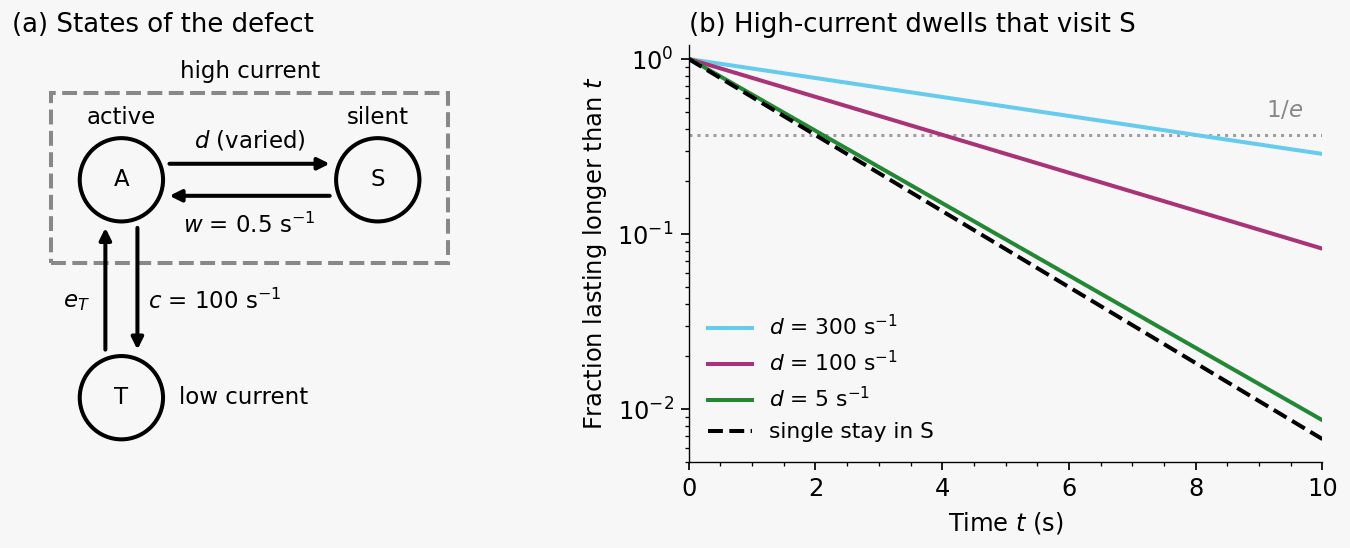

The manuscript takes the decay time of the long high-current dwells as the lifetime of the defect's silent state. This step does not follow from panel (b), and the authors' own model shows why.

The model is a Markov scheme for an oxide defect that traps an electron from a transistor channel (state T) and, between captures, can switch from an active state A to a silent state S. All three solid curves are calculated with the same waking rate $w$, so a stay in S has the same mean length in each. Yet their slopes differ widely. Compare where the magenta and dashed lines cross the dotted $1/e$ level: the magenta line takes twice as long to get there.

The extra time comes from repeated visits. A defect that has just woken is in A, where it either captures an electron, with rate $c$, or falls silent again, with rate $d$. The current is high in both A and S, so a relapse leaves no mark in the record. For the magenta curve $c=d$, so half of all wakings end in capture, and a long dwell contains two silent stays on average. In general, for $w\ll c+d$, the decay time is

$$\tau \approx \frac{1}{w}\,\frac{c+d}{c}.$$

A single curve of this kind cannot separate the two factors. A defect that seldom falls silent ($d\ll c$) but wakes four times more slowly would give practically the light-blue line. Both are straight on this scale, so the shape does not help.

The missing information was removed by the normalisation. Panel (b) includes only dwells that visit S, and every curve starts at 1. I therefore ask the authors to report what fraction $q$ of *all* high-current dwells is long. In this model $q\approx d/(c+d)$, and hence

$$\frac{1}{w}\approx(1-q)\,\tau.$$

The light-blue curve provides a check. There $q=300/400$, so a quarter of its $1/e$ time should bring the reader back to the crossing of the dashed line. The count requires a recorder that resolves the millisecond dwells as well as the long ones.

One further condition remains. The correction presupposes the scheme in panel (a). A defect with two high-current states that never interconvert, each entered from T and left by capture, can produce a statistically identical record, and for it $\tau$ *is* the lifetime of the long-lived state. More data under the same conditions will not decide between them. A series in gate voltage could support the authors' scheme, provided it is known independently that the voltage changes $c$ but not $d$ or $w$: $\tau$ should then rise linearly with $1/c$, with $1/w$ as the intercept.